## Worked problem: the etch-rate maximum of Si(100) in NaOH

### Statement

A Si(100) wafer is etched in aqueous NaOH at fixed temperature. The model rate, the speed at which the surface recedes, is

$$R = k\,[\mathrm{H_2O}]^{p}\,[\mathrm{OH^-}]^{q},$$

where $[\mathrm{H_2O}]$ counts free water alone. The premises are:

- NaOH dissociates completely, so $[\mathrm{OH^-}] = c$, the NaOH concentration.
- Each mole of NaOH binds $s$ moles of water, which take no part in etching.
- The total water concentration $W$, free plus bound, and the rate constant $k$ do not depend on $c$.

| Quantity | Value | Status |
|---|---|---|
| Order in free water, $p$ | 4 | assumed |
| Order in hydroxide, $q$ | 0.25 | assumed |
| Total water, $W$ | 55000 mol/m³ | assumed |
| Hydration number, $s$ | 5 | assumed |
| Test concentration, $c_1$ | 2000 mol/m³ | given |
| Illustrative rate at $c_1$, $R_1$ | 5 nm/s | given |

Find:

(a) the concentration $c^*$ of maximum rate and the free-water concentration there;

(b) the maximum rate $R^*$;

(c) both maximum values, $c^*$ and $R^*$, for a second model bath with an assumed hydration number $s'$ = 4 and the same $k$, $W$, $p$ and $q$.

### Solution

**(a) Position of the maximum.** Free water is what hydration leaves over, $[\mathrm{H_2O}] = W - sc$, so

$$R(c) = k\,(W - sc)^{p}\,c^{q}, \qquad 0 < c < \frac{W}{s}.$$

The logarithm of $R$, taken relative to a fixed reference rate, has its maximum at the same $c$. Its derivatives are

$$\frac{d\ln R}{dc} = \frac{q}{c} - \frac{ps}{W - sc}, \qquad \frac{d^2\ln R}{dc^2} = -\frac{q}{c^2} - \frac{ps^2}{(W - sc)^2} < 0 .$$

The second derivative is negative throughout the interval, so a zero of the first derivative is the single maximum. Setting $q(W - sc) = psc$ gives

$$c^* = \frac{qW}{s(p+q)}, \qquad W - sc^* = \frac{pW}{p+q}.$$

For $p = 4$ and $q = 1/4$ these become $c^* = W/(17s)$ and $W - sc^* = 16W/17$. Hence

$c^*$ = (55000 mol/m³)/(17 × 5) = **647 mol/m³**,

and the free-water concentration is (16/17) × 55000 mol/m³ = **5.18 × 10⁴ mol/m³**.

**(b) Maximum rate.** The constant $k$ has the unit (nm/s)(m³/mol)$^{17/4}$. It cancels when $R^*$ is divided by $R_1$:

$$R^* = R_1\left(\frac{W - sc^*}{W - sc_1}\right)^{4}\left(\frac{c^*}{c_1}\right)^{1/4}.$$

At the test concentration the free water is

$W - sc_1$ = 55000 mol/m³ − 5 × 2000 mol/m³ = 45000 mol/m³.

The water factor is therefore 1.75, the hydroxide factor is 0.754, and

$R^*$ = 5 nm/s × 1.75 × 0.754 = **6.60 nm/s**.

**(c) Second hydration number.** The free water at the maximum, $16W/17$, does not contain $s$. The hydration number enters the maximum rate through $c^*$ alone, so

$$\frac{c^{*\prime}}{c^*} = \frac{s}{s'}, \qquad \frac{R^{*\prime}}{R^*} = \left(\frac{s}{s'}\right)^{1/4}.$$

With $s'$ = 4, the maximum lies at **809 mol/m³** and its rate is **6.98 nm/s**. In this model, weaker hydration moves the maximum to higher concentration in proportion to $1/s$ and raises its rate as $s^{-1/4}$.

Both rates rise to a single maximum and then fall, and the maximum for the weaker hydration lies higher and at larger concentration. The curves show $R(c)$ on a logarithmic concentration axis for $s$ = 5 and $s'$ = 4, with vertical lines at the two maxima. Both use $W$ = 55000 mol/m³, $p$ = 4, $q$ = 0.25 and the same $k$, set by $R_1$ = 5 nm/s at $c_1$ = 2000 mol/m³ in the first bath.

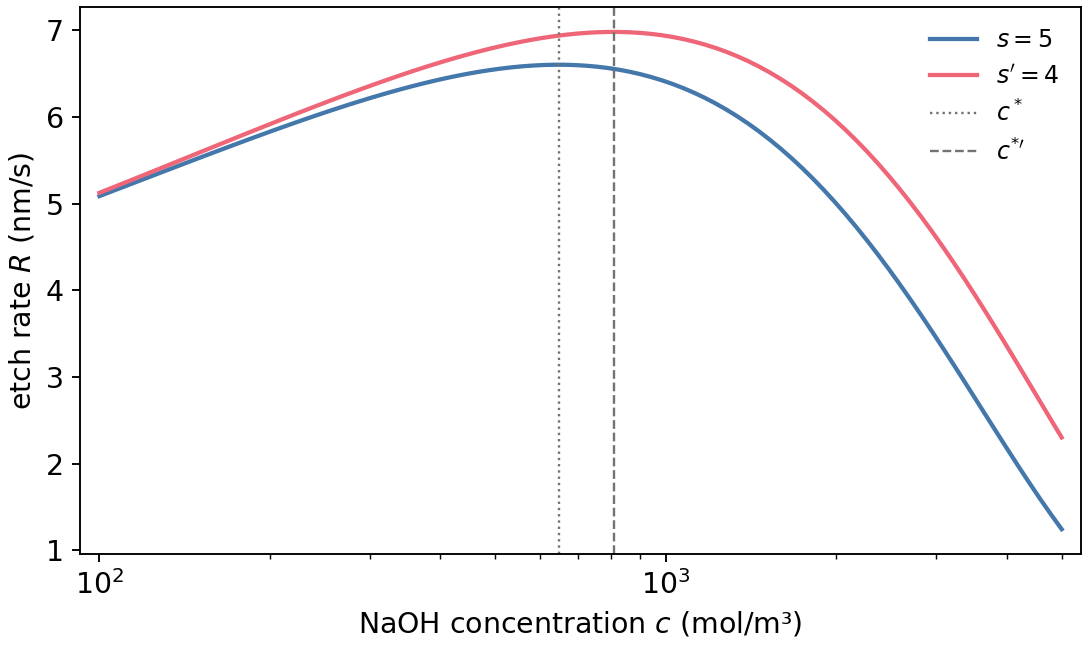

